\section*{Square-root growth of nitride tension by hydrogen loss: limits and scaling}

\subsection*{1. Model}

A blanket SiN:H film occupies $0<z<h$, where $z$ is the depth below the free face. The premises are as follows.
\begin{itemize}
\item Hydrogen is one population of number density $c(z,t)$, initially uniform at $c_0$. Its diffusivity $D$ is independent of $c$ and of stress. The temperature is constant from $t=0$.
\item The substrate face is sealed. The free face releases a flux $kc$ into hydrogen-free surroundings, with a constant release velocity $k$.
\item Each lost atom shrinks the stress-free volume isotropically by $w$, and $wc_0\ll1$. The stress-free linear strain is then $-w(c_0-c)/3$.
\item The film is isotropic, with constant biaxial modulus $M=E/(1-\nu)$, where $E$ is Young's modulus and $\nu$ is Poisson's ratio. A rigid substrate holds the in-plane strain at zero, and the normal stress vanishes. The in-plane stress $\sigma$ is equibiaxial and positive in tension.
\item Stress relaxes by a Maxwell law with one time constant $t_r$. The elastic film is the limit $t_r\to\infty$.
\end{itemize}
Transport obeys
\begin{equation}
\partial_t c=D\,\partial_z^2c,\qquad D\,\partial_zc\big|_{0}=k\,c(0,t),\qquad \partial_zc\big|_{h}=0 .
\label{eq:diff}
\end{equation}
In an elastic film the elastic strain cancels the shrinkage, so $\sigma=Mw(c_0-c)/3$. With relaxation,
\begin{equation}
\partial_t\sigma=-\frac{Mw}{3}\,\partial_tc-\frac{\sigma}{t_r},\qquad \sigma(z,0)=0 .
\label{eq:maxwell}
\end{equation}
Thus $\sigma$ is the stress caused by hydrogen loss. By linearity, an initial stress $\sigma_i$ adds a separate term $\sigma_ie^{-t/t_r}$. An overbar denotes the mean over the thickness.

\subsection*{2. Dimensional analysis and general solution}

The nine quantities $\bar\sigma, M, w, c_0, h, D, t, k, t_r$ involve three dimensions: stress, length and time. Buckingham's theorem leaves six groups, which we take as $\bar\sigma/M$, $wc_0$, $c_0h^3$ and
\begin{equation}
\tau=\frac{Dt}{h^2},\qquad B=\frac{kh}{D},\qquad \rho=\frac{h^2}{Dt_r}.
\label{eq:groups}
\end{equation}
These three are the reduced time, the Biot number and the reduced relaxation rate. Equations \eqref{eq:diff} and \eqref{eq:maxwell} are linear, so $M$, $w$ and $c_0$ enter as one prefactor and $c_0h^3$ drops out:
\begin{equation}
\bar\sigma=\sigma_\infty\,S(\tau,B,\rho),\qquad \sigma_\infty=\frac{Mwc_0}{3}.
\label{eq:scale}
\end{equation}
Within the model, $M$, $w$ and $c_0$ therefore have no crossover.

Let $F=1-\bar c/c_0$ be the fraction of hydrogen lost, and let a prime denote $d/d\tau$. The mean of \eqref{eq:maxwell} is $S'=F'-\rho S$, so
\begin{equation}
S(\tau)=\int_0^\tau e^{-\rho(\tau-\tau_1)}F'(\tau_1)\,d\tau_1 .
\label{eq:conv}
\end{equation}
For $\rho=0$, $S=F$.

Take the Laplace transform in $\tau$, with variable $s=q^2$, and put $x=z/h$. The depletion $u=1-c/c_0$ obeys $\partial_x^2\tilde u=q^2\tilde u$, with $-\partial_x\tilde u=B(1/s-\tilde u)$ at $x=0$ and $\partial_x\tilde u=0$ at $x=1$. Hence
\begin{equation}
\tilde u=\frac{\cosh q(1-x)}{s\,[\cosh q+(q/B)\sinh q]} .
\label{eq:u}
\end{equation}
Integration over $x$, followed by \eqref{eq:conv}, gives
\begin{equation}
\tilde F=\frac{1}{s\,(q\coth q+s/B)},\qquad \tilde S=\frac{1}{(s+\rho)(q\coth q+s/B)} .
\label{eq:laplace}
\end{equation}
The poles of $\tilde S$ lie at $s=-\rho$ and $s=-\lambda_n^2$, where $\lambda_0<\lambda_1<\dots$ are the positive roots of $\lambda\tan\lambda=B$. For $\rho\ne\lambda_n^2$ the residues sum to
\begin{equation}
S=\frac{e^{-\rho\tau}}{\sqrt\rho\,\cot\sqrt\rho-\rho/B}
-\sum_{n=0}^\infty\frac{2B^2}{B^2+B+\lambda_n^2}\,\frac{e^{-\lambda_n^2\tau}}{\lambda_n^2-\rho}.
\label{eq:modes}
\end{equation}

\subsection*{3. Time: the ideal film}

Call the film ideal when $B\to\infty$ and $\rho=0$. Then $\tilde F=\tanh q/q^3$.

\paragraph{Small $\tau$.} Expand $\tanh q=1+2\sum_{n\ge1}(-1)^ne^{-2nq}$ and invert term by term:
\begin{equation}
F=2\sqrt{\frac{\tau}{\pi}}+4\sqrt\tau\sum_{n=1}^\infty(-1)^n\,\mathrm{ierfc}\frac{n}{\sqrt\tau},
\label{eq:images}
\end{equation}
where $\mathrm{ierfc}\,\zeta=e^{-\zeta^2}/\sqrt\pi-\zeta\,\mathrm{erfc}\,\zeta$. The first term is the square-root law,
\begin{equation}
\boxed{\;\bar\sigma\simeq\bar\sigma_{\rm sq}=\frac{2Mwc_0}{3h}\sqrt{\frac{Dt}{\pi}}\;},\qquad Dt\ll h^2 .
\label{eq:sqrt}
\end{equation}
The corresponding profile is $\sigma=\sigma_\infty\,\mathrm{erfc}(z/2\sqrt{Dt})$. The free face carries $\sigma_\infty$ from the outset. The mean grows because the stressed layer thickens, its equivalent depth being $2\sqrt{Dt/\pi}$.

The series in \eqref{eq:images} alternates with decreasing terms, and $\mathrm{ierfc}\,\zeta$ lies below its large-$\zeta$ asymptote $e^{-\zeta^2}/(2\sqrt\pi\,\zeta^2)$. Therefore
\begin{equation}
\frac{\bar\sigma}{\bar\sigma_{\rm sq}}=1-\tau e^{-1/\tau}\,[1+O(\tau)],\qquad 0<1-\frac{\bar\sigma}{\bar\sigma_{\rm sq}}<\tau e^{-1/\tau}.
\label{eq:back}
\end{equation}
The correction from the sealed face vanishes faster than any power of $\tau$.

\paragraph{Large $\tau$.} In \eqref{eq:modes}, $\lambda_n=(2n+1)\pi/2$, and
\begin{equation}
F=1-\frac{8}{\pi^2}e^{-\pi^2\tau/4}-\frac{8}{9\pi^2}e^{-9\pi^2\tau/4}-\dots
\label{eq:late}
\end{equation}
The tension saturates at $\sigma_\infty$, which contains neither $h$ nor $D$.

\paragraph{Crossover.} The square-root law meets the plateau at
\begin{equation}
\tau_\times=\frac{\pi}{4},\qquad t_\times=\frac{\pi h^2}{4D},
\label{eq:cross}
\end{equation}
where the actual loss is $F=0.883$. The square-root law and the one-exponential form of \eqref{eq:late} both overestimate $F$. They meet at $\tau=0.213$, where each is high by $0.15$\%.

\subsection*{4. Surface release: finite $B$}

Keep $\rho=0$. For $\tau\ll1$, replace $\coth q$ by 1 in \eqref{eq:laplace}; the dropped terms carry $e^{-2q}$ and invert to terms with the factor $e^{-1/\tau}$. Then $\tilde F=B/[q^3(q+B)]$, and
\begin{equation}
F=\frac1B\left[e^{y^2}\mathrm{erfc}\,y-1+\frac{2y}{\sqrt\pi}\right],\qquad y=B\sqrt\tau=k\sqrt{\frac tD}.
\label{eq:half}
\end{equation}
The power series and the asymptotic series of $e^{y^2}\mathrm{erfc}\,y$ give
\begin{equation}
F=\frac{kt}{h}\left[1-\frac{4y}{3\sqrt\pi}+O(y^2)\right],\qquad y\ll1,
\label{eq:lin}
\end{equation}
\begin{equation}
F=2\sqrt{\frac\tau\pi}\left[1-\frac{\sqrt\pi}{2y}+\frac{1}{2y^2}+O(y^{-4})\right],\qquad y\gg1 .
\label{eq:surf}
\end{equation}
Growth starts linearly, at the rate $\sigma_\infty k/h$, which is independent of $D$. At large $y$ the leading correction is a constant stress offset $-\sigma_\infty/B$. Its relative size decays as $t^{-1/2}$.

The leading terms of \eqref{eq:lin} and \eqref{eq:surf} cross at
\begin{equation}
t_k=\frac{4D}{\pi k^2},\qquad \frac{t_\times}{t_k}=\left(\frac{\pi B}{4}\right)^2 .
\label{eq:tk}
\end{equation}
A square-root interval between $t_k$ and $t_\times$ thus requires $B\gg1$.

The final approach to saturation has the rate $\lambda_0^2D/h^2$. Expand $\lambda\tan\lambda=B$ about $\lambda=0$ and about $\lambda=\pi/2$:
\begin{equation}
\lambda_0^2\simeq B\left(1-\frac B3\right)\quad(B\ll1),\qquad
\lambda_0^2\simeq\frac{\pi^2}{4}\left(1-\frac2B\right)\quad(B\gg1).
\label{eq:rate}
\end{equation}
For $B\to0$ the weight of the slowest mode tends to 1, so $F\simeq1-e^{-kt/h}$, with no square-root stage.

The mean escape time locates the crossover in $B$. It follows from $1/s-\tilde F$ as $s\to0$, with $q\coth q=1+s/3+O(s^2)$:
\begin{equation}
t_e=\int_0^\infty(1-F)\,dt=\frac{h^2}{3D}+\frac hk .
\label{eq:escape}
\end{equation}
Diffusion and release contribute equally at $B=3$, that is, at $h=3D/k$.

\subsection*{5. Stress relaxation: finite $\rho$}

Keep $B\to\infty$. For $\tau\ll1$, insert $F'=1/\sqrt{\pi\tau}$ in \eqref{eq:conv}:
\begin{equation}
S=\frac{2}{\sqrt{\pi\rho}}\,\mathrm{daw}\,\xi,\qquad \xi=\sqrt{\frac{t}{t_r}},\qquad
\mathrm{daw}\,\xi=e^{-\xi^2}\int_0^\xi e^{v^2}dv .
\label{eq:daw}
\end{equation}
Dawson's integral obeys $d(\mathrm{daw}\,\xi)/d\xi=1-2\xi\,\mathrm{daw}\,\xi$. Its series solutions are $\xi-2\xi^3/3+\dots$ at small $\xi$ and $1/(2\xi)+1/(4\xi^3)+\dots$ at large $\xi$. Hence
\begin{equation}
\bar\sigma\simeq\bar\sigma_{\rm sq}\left(1-\frac{2t}{3t_r}\right),\qquad t\ll t_r,
\label{eq:relax}
\end{equation}
\begin{equation}
\bar\sigma\simeq\sigma_\infty\frac{t_r}{h}\sqrt{\frac{D}{\pi t}}\left(1+\frac{t_r}{2t}\right),\qquad t_r\ll t\ll\frac{h^2}{D}.
\label{eq:fall}
\end{equation}
In \eqref{eq:fall} the stress follows the instantaneous hydrogen flux and falls as $t^{-1/2}$. It therefore passes through a peak.

\paragraph{Large $\rho$.} The peak falls within the range of \eqref{eq:daw}. It lies at the root of $2\xi\,\mathrm{daw}\,\xi=1$, which is $\xi_p=0.924$:
\begin{equation}
t_p=\xi_p^2\,t_r,\qquad S_p=\frac{1}{\xi_p\sqrt{\pi\rho}}=\frac{0.611}{\sqrt\rho}.
\label{eq:peakbig}
\end{equation}

\paragraph{Small $\rho$.} The peak comes late, so keep the slowest mode of \eqref{eq:modes}. With $a=\pi^2/4$,
\begin{equation}
S\simeq\left(1+\frac\rho3\right)e^{-\rho\tau}-\frac{2}{a-\rho}\,e^{-a\tau}.
\label{eq:two}
\end{equation}
To leading order, $S'=0$ gives $2e^{-a\tau}=\rho$. Substitution yields
\begin{equation}
\tau_p\simeq\frac1a\ln\frac2\rho,\qquad
S_p\simeq1-\rho\left[\frac{1+\ln(2/\rho)}{a}-\frac13\right].
\label{eq:peaksmall}
\end{equation}

\paragraph{Crossover.} The peak time of \eqref{eq:peakbig} equals $t_\times$ at $\rho_\times=4\xi_p^2/\pi=1.09$. For $\rho\ll\rho_\times$, exhaustion of the hydrogen ends the growth. For $\rho\gg\rho_\times$, relaxation ends it.

\subsection*{6. The square-root window}

To first order the corrections \eqref{eq:surf}, \eqref{eq:relax} and \eqref{eq:back} add:
\begin{equation}
\frac{\bar\sigma}{\bar\sigma_{\rm sq}}\simeq1-\frac{1}{2k}\sqrt{\frac{\pi D}{t}}-\frac{2t}{3t_r}-\tau e^{-1/\tau}.
\label{eq:sum}
\end{equation}
All three lower the tension. Each term stays below a small tolerance $\delta$ when
\begin{equation}
\frac{\pi D}{4k^2\delta^2}<t<\min\left[\frac{3\delta\,t_r}{2},\ \frac{h^2}{D\,W(1/\delta)}\right],
\label{eq:window}
\end{equation}
where $W$ is the principal Lambert function, defined by $W(\zeta)e^{W(\zeta)}=\zeta$. As $\delta$ shrinks, the lower bound rises as $\delta^{-2}$, the relaxation bound falls as $\delta$, and the sealed-face bound falls as $1/\ln(1/\delta)$. For finite $k$ the window closes at a sufficiently small tolerance.

\subsection*{7. Thickness, temperature and substrate}

\paragraph{Thickness.} At fixed time the ideal film crosses over at $h_\times=2\sqrt{Dt/\pi}$. For $h\ll h_\times$ the mean tension is $\sigma_\infty$, corrected by \eqref{eq:late}. For $h\gg h_\times$ it is $\sigma_\infty h_\times/h$, corrected by \eqref{eq:back}. The force per unit length, $\bar\sigma h$, is then independent of thickness. Stress data in this regime determine the product $Mwc_0\sqrt D$; the plateau supplies $Mwc_0$ and so separates $D$.

\paragraph{Temperature.} Let $D\propto e^{-E_a/k_BT}$, with $\sigma_\infty$ constant and the film ideal. Temperature then acts through $\tau$. The apparent activation energy at fixed time is
\begin{equation}
E_{\rm app}=-k_B\frac{\partial\ln\bar\sigma}{\partial(1/T)}=m\,E_a,\qquad m=\frac{d\ln F}{d\ln\tau}.
\label{eq:eapp}
\end{equation}
Differentiation of \eqref{eq:back} and \eqref{eq:late} gives
\begin{equation}
m\simeq\frac12-e^{-1/\tau}\quad(\tau\ll1),\qquad m\simeq2\tau e^{-\pi^2\tau/4}\quad(\tau\gg1).
\label{eq:slope}
\end{equation}
A cool anneal shows half the activation energy of diffusion, with $\partial\ln\bar\sigma/\partial T=E_a/(2k_BT^2)$. In a saturating anneal $E_{\rm app}$ tends to zero. If an anneal at $T$ reaches $\tau$, one of equal duration reaches $\tau_\times$ at the temperature given by
\begin{equation}
\frac1{T_\times}=\frac1T-\frac{k_B}{E_a}\ln\frac{\pi}{4\tau},
\label{eq:Tx}
\end{equation}
provided the right side is positive.

\paragraph{Substrate.} Replace the rigid substrate by a free elastic plate of thickness $H\gg h$ and biaxial modulus $M_s$, in small deflection. Let $\eta=Mh/(M_sH)\ll1$. The film loads the plate with a force $\bar\sigma h$ and a moment $\bar\sigma hH/2$ per unit length. These strain the coated face by $-\bar\sigma h/(M_sH)$ and $-3\bar\sigma h/(M_sH)$, respectively. The mean tension of an elastic film is therefore multiplied by $1-4\eta$, to first order. The moment produces Stoney's curvature,
\begin{equation}
\kappa=\frac{6\bar\sigma h}{M_sH^2}\simeq\frac{4Mwc_0}{M_sH^2}\sqrt{\frac{Dt}{\pi}},
\label{eq:stoney}
\end{equation}
with the film side concave. The second form holds within the square-root window and contains no $h$.

\subsection*{8. Numbers for a stress liner}

Take a liner of thickness $h=100$ nm, annealed at $600\,^\circ$C ($873.15$ K) for $600$ s. The following parameters are assumed, so the results are those of the model:
\begin{itemize}
\item mechanics: $M=200$ GPa, $w=0.002$ nm$^3$, $t_r=100000$ s;
\item hydrogen: $c_0=10$ nm$^{-3}$, $D=1$ nm$^2$/s and $k=1$ nm/s at the anneal temperature, $E_a=2$ eV;
\item substrate: $M_s=180$ GPa, $H=0.75$ mm.
\end{itemize}
Complete loss gives a linear shrinkage of $0.667$\% and $\sigma_\infty=1333$ MPa. The groups are $\tau=0.060$, $B=100$ and $\rho=0.10$. Since $B>3$ and $\rho<\rho_\times$, diffusion dominates the escape time and exhaustion ends the growth. The crossover times are $t_k=1.27$ s and $t_\times=7854$ s, and the mean escape time is $t_e=3433$ s.

The square-root law gives $\bar\sigma_{\rm sq}=369$ MPa. In \eqref{eq:sum}, surface release removes $3.6$\%, relaxation removes $0.40$\%, and the sealed face removes a fraction $3.5 \times 10^{-9}$. The corrected value is $353.7$ MPa, against $354.1$ MPa from \eqref{eq:modes}. The substrate correction, $4\eta=0.059$\%, is smaller than the relaxation correction. The tension from \eqref{eq:modes} bends an initially flat substrate to a radius of $477$ m.

For $\delta=0.05$, the window \eqref{eq:window} runs from $314$ s to $4535$ s and contains the chosen anneal. The sealed face sets its upper end, since the relaxation bound is $7500$ s.

The table lists the mean tension in MPa on a rigid substrate. The last column includes finite $B$ and $\rho$. Its first two entries use \eqref{eq:conv} with \eqref{eq:half}, and the others use six modes of \eqref{eq:modes}.
\begin{center}
\begin{tabular}{rrrr}
\hline
$t$ (s) & Square-root law & Ideal film & Full model\\
\hline
$1$ & $15.0$ & $15.0$ & $7.4$\\
$60$ & $117$ & $117$ & $104$\\
$600$ & $369$ & $369$ & $354$\\
$3000$ & $824$ & $818$ & $789$\\
$15000$ & $1843$ & $1307$ & $1158$\\
$100000$ & $4758$ & $1333$ & $508$\\
\hline
\end{tabular}
\end{center}
The full model peaks at $1164$ MPa after $12906$ s. The small-$\rho$ forms \eqref{eq:peaksmall}, which take $B\to\infty$, give $1162$ MPa after $12141$ s.

Compared with the square-root law, the ideal film departs only near $t_\times$, where it levels off towards $\sigma_\infty$, whereas the full model departs at both short and long times. The plot shows all three against anneal time for the liner, with $B=100$ and $\rho=0.10$ in the full model. Surface release keeps its growth nearly linear before $t_k$; it then approaches the square-root law between $t_k$ and $t_\times$, peaks below $\sigma_\infty$ and falls by relaxation.

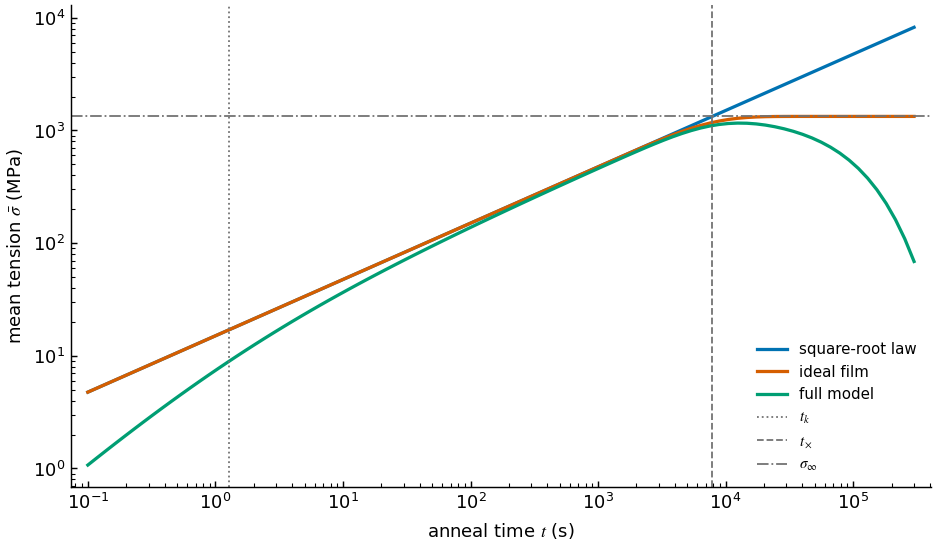

For the ideal film and the $600$ s anneal, the crossover thickness is $h_\times=27.6$ nm, so the liner lies on the $1/h$ side. Its tension rises by $1.5$\% per kelvin of anneal temperature, and it reaches the crossover to saturation at $T_\times=967$ K.